Student: The two-photon amplitude of a molecule depends on its orientation. Why should the average over a gas reduce to three terms divided by 30?

Lecturer: Start with the premises: electric-dipole coupling and second-order perturbation theory. Photons of frequencies ω₁ and ω₂ take the molecule from state 0 to state f, with ħ(ω₁ + ω₂) = E_f − E_0, and no intermediate state n is resonant. With d the dipole operator and a, b Cartesian axes fixed in the molecule, the transition tensor is

S_ab = Σ_n [ ⟨f|d_a|n⟩⟨n|d_b|0⟩/(E_n − E_0 − ħω₂) + ⟨f|d_b|n⟩⟨n|d_a|0⟩/(E_n − E_0 − ħω₁) ].

It is symmetric when ω₁ = ω₂. The photons have complex unit polarisation vectors u and v. If the rotation matrix R turns molecular components into laboratory components, the amplitude is

M = Σ u_i v_j R_ia R_jb S_ab,  (1)

where a bare Σ runs over all repeated indices. The two-photon strength is δ = avg |M|², the average over uniformly distributed rotations. A δ with two letter indices, such as δ_ij, is the Kronecker symbol.

Student: But my tensor comes from quadratic response in time-dependent density functional theory, and it may be complex.

Lecturer: The average starts from (1), so S may be any complex 3 × 3 tensor. Let a star denote complex conjugation, let the dot product contain no conjugation, and define five real numbers:

A = Σ S_aa S*_bb,  B = Σ S_ab S*_ab,  C = Σ S_ab S*_ba,
p = |u·v|²,  q = |u·v*|².

I will prove twice that

δ = (F A + G B + H C)/30,  (2)
F = 4p − q − 1,  G = 4 − p − q,  H = 4q − p − 1.  (3)

First derivation: invariant Cartesian tensors

Lecturer: Multiplying (1) by its conjugate gives

δ = Σ u_i v_j u*_k v*_l W(ijkl; abcd) S_ab S*_cd,

with W = avg(R_ia R_jb R_kc R_ld). For a fixed rotation Q, both QR and RQ are uniformly distributed if R is. Hence W is invariant under rotation of its laboratory indices and, separately, of its molecular indices. Three invariant tensors of rank four are

T₁ = δ_ij δ_kl,  T₂ = δ_ik δ_jl,  T₃ = δ_il δ_jk.

Student: You have left out the Levi-Civita symbol, which proper rotations also preserve.

Lecturer: By the first fundamental theorem of invariant theory for rotations, invariant tensors are sums of products of Kronecker and Levi-Civita symbols. One Levi-Civita symbol would leave the fourth index unpaired, and a product of two reduces to Kronecker symbols. The list is therefore complete, and

W = Σ T_m(ijkl) X_mn T_n(abcd)

for some 3 × 3 matrix X.

Student: Surely finding X takes an integral over the Euler angles.

Lecturer: Orthogonality of R is enough. Let K_mn be the full contraction of T_m with T_n. A tensor contracted with itself leaves two free index sums and gives 9; two different tensors leave one and give 3. Thus K = 6·𝟙 + 3U, where 𝟙 is the unit matrix and U has all entries equal to 1.

Now contract W with T_r(ijkl) and T_s(abcd). In the definition of W, the relation Σ R_ia R_ib = δ_ab turns T_r(ijkl) into T_r(abcd), so the result is K_rs. In the expansion the result is (KXK)_rs. Hence KXK = K. Since U² = 3U, we have (6·𝟙 + 3U)(5·𝟙 − U) = 30·𝟙, and so

X = K⁻¹ = (5·𝟙 − U)/30.

Its diagonal entries are 4/30 and the others are −1/30.

Contracting T₁, T₂, T₃ with u_i v_j u*_k v*_l gives p, 1, q. Contracting them with S_ab S*_cd gives A, B, C. Therefore

30δ = (4p − 1 − q)A + (4 − p − q)B + (4q − p − 1)C,

which is (2) with (3).

Second derivation: irreducible parts

Student: Those coefficients can be negative, although δ is an averaged square. Can you obtain the result in a visibly non-negative form, without your list of invariants?

Lecturer: Split S into an isotropic, an antisymmetric and a symmetric traceless part:

S⁰ = (tr S/3)𝟙,  S¹ = (S − Sᵀ)/2,  S² = (S + Sᵀ)/2 − S⁰.

The superscripts label the angular momentum J = 0, 1, 2. The parts lie in mutually orthogonal spaces of dimension 2J + 1, each carrying an irreducible representation of the rotation group. Their squared norms, the sums of the squared moduli of their entries, are

N₀ = A/3,  N₁ = (B − C)/2,  N₂ = (B + C)/2 − A/3.

Split the polarisation tensor P_ij = u_i v_j in the same way. For P the numbers A, B, C become p, 1, q, so its squared norms are

w₀ = p/3,  w₁ = (1 − q)/2,  w₂ = (1 + q)/2 − p/3.

Choose a real orthonormal basis in each space. A rotation then acts within space J through a real orthogonal matrix Dᴶ(R), and (1) becomes

M = Σ_J Σ_mn Pᴶ_m Dᴶ_mn(R) Sᴶ_n.

Student: Squaring that produces interference between different J.

Lecturer: The average removes it. Schur's orthogonality relation for inequivalent irreducible representations reads

avg(Dᴶ_mn Dᴸ_rs) = δ_JL δ_mr δ_ns/(2J + 1).

What remains is a sum of non-negative terms,

δ = w₀N₀ + w₁N₁/3 + w₂N₂/5.  (4)

Insert the norms and collect the coefficients:

of A: p/9 − (1 + q)/30 + p/45 = (4p − q − 1)/30,
of B: (1 − q)/12 + (1 + q)/20 − p/30 = (4 − p − q)/30,
of C: −(1 − q)/12 + (1 + q)/20 − p/30 = (4q − p − 1)/30.

These are (2) and (3) again.

The polarisation ratio

Lecturer: For parallel linear polarisations u = v is real, so p = q = 1 and F = G = H = 2. For circular light take u = v = (1, i, 0)/√2. Then p = 0 and q = 1, so F = −2 and G = H = 3.

Student: What if the two fields rotate in opposite senses?

Lecturer: Then v = u*, so p = 1 and q = 0, giving F = G = 3 and H = −2. By "circular" I mean the case u = v. The weights (w₀, w₁, w₂) are (1/3, 0, 2/3) for linear light and (0, 0, 1) for circular light, so (4) gives

δ_lin = N₀/3 + 2N₂/15,  δ_cir = N₂/5.

For a nonzero symmetric S we have C = B, and the ratio is

Ω = δ_cir/δ_lin = (3B − A)/(2B + A) = 3N₂/(5N₀ + 2N₂).  (5)

It follows that

3/2 − Ω = 15N₀/[2(5N₀ + 2N₂)] ≥ 0.

Thus 0 ≤ Ω ≤ 3/2. The upper limit is reached when S is traceless, and the lower when S is proportional to 𝟙.

The Π_g and Δ_g states of N₂

Student: A vanishing trace sounds like an accident. Why should N₂ supply one?

Lecturer: Model N₂ with fixed nuclei, symmetry D∞h and the bond along z. Take a Σ_g⁺ initial state, a final state of the same spin, and ω₁ = ω₂. The Hamiltonian has the molecular symmetry, so the operator between ⟨f| and |0⟩ in S_ab transforms like d_a d_b. It is even under inversion and therefore reaches g states.

Its trace is unchanged by a rotation through φ about the bond, as is the initial state. A final state of axial angular momentum ±Λħ acquires the phase exp(∓iΛφ). So tr S must vanish for Π_g, where Λ = 1, and for Δ_g, where Λ = 2.

Among symmetric tensors, the pair xz, yz rotates through φ, and the pair xx − yy, xy rotates through 2φ. For the two real partner states of each level, the nonzero elements are therefore

Π_g: S_xz = S_zx = κ, or S_yz = S_zy = κ;
Δ_g: S_xx = −S_yy = τ, or S_xy = S_yx = τ.

Each Π_g partner has A = 0 and B = C = 2|κ|². Summing (2) over both partners gives

δ_lin = 8|κ|²/15,  δ_cir = 4|κ|²/5.

The same holds for Δ_g with τ in place of κ. Both levels have Ω = 3/2, whatever the nonzero values of κ and τ.

Student: Then the ratio cannot tell them apart.

Lecturer: It cannot, but a ratio below 3/2 excludes both. A Σ_g⁺ final state has a diagonal tensor with entries α, α, β, for which N₀ = |2α + β|²/3 and N₂ = 2|α − β|²/3. Take assumed model values κ = 2, τ = 1.5, α = 1 and β = 3, in atomic units. The model strengths, in atomic units and summed over partners, are

Π_g: δ_lin = 2.13, δ_cir = 3.20, Ω = 1.50;
Δ_g: δ_lin = 1.20, δ_cir = 1.80, Ω = 1.50;
Σ_g⁺: δ_lin = 3.13, δ_cir = 0.533, Ω = 0.170.

A ratio of 3/2 does not exclude Σ_g⁺, because β = −2α also makes the trace vanish.

The ratio Ω of the Σ_g⁺ state is plotted against real β/α, with α = 1 in atomic units held fixed. It touches the value 3/2 of the Π_g and Δ_g levels only at β = −2α, and falls to zero at β = α, where S is proportional to 𝟙. The model value β = 3 gives Ω = 0.170, far below the bound.

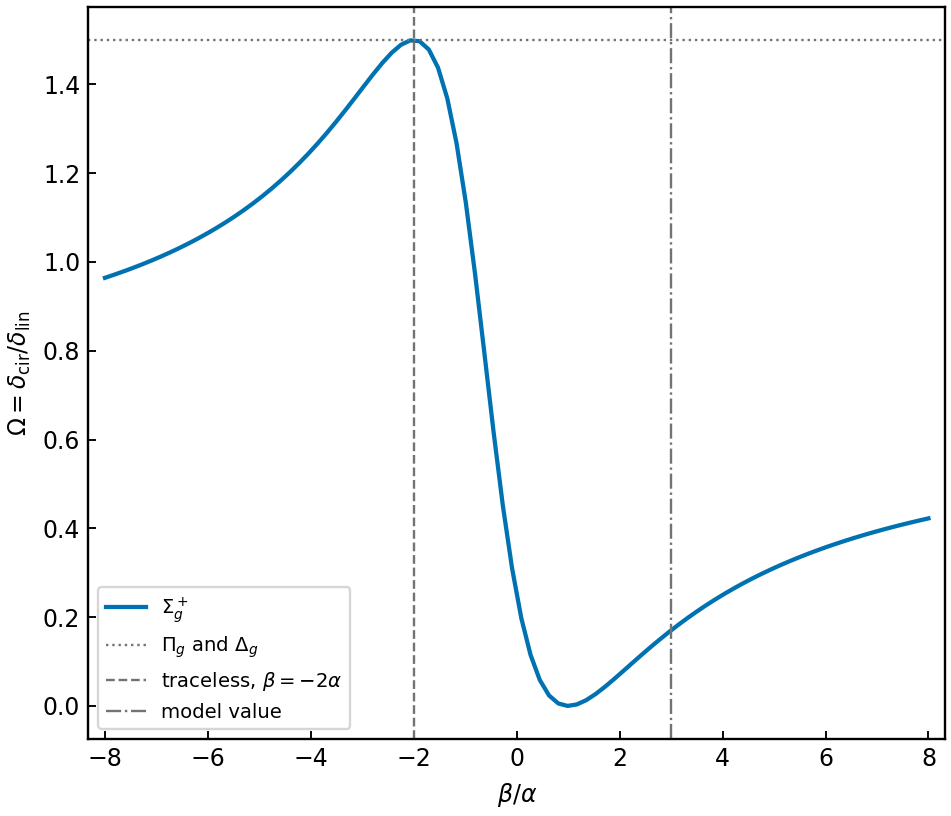

What each route assumes

Student: Are the two proofs really independent?

Lecturer: They share the starting point: the amplitude (1), fixed polarisation vectors, a tensor S that turns rigidly with the molecule, and a uniform distribution of orientations. Neither requires S to be real or symmetric.

The first route then assumes the theorem that makes T₁, T₂, T₃ a complete list, and fixes the coefficients by the orthogonality of R. It uses no representation matrices.

The second assumes that the spaces J = 0, 1, 2 are irreducible over the complex numbers and inequivalent, and fixes the coefficients by Schur's relation. It uses no list of rank-four invariants.

Equal frequencies enter afterwards, to make S symmetric. The molecular symmetry enters last, to remove the trace.

Student: Could the bound survive without uniform orientations?

Lecturer: No. Align every bond with the beam and take the Δ_g level. Linear light along x gives the partner amplitudes τ and 0, while circular light gives τ and iτ. The ratio of the summed strengths is then 2, so the bound of 3/2 depends on the premise of uniform orientations.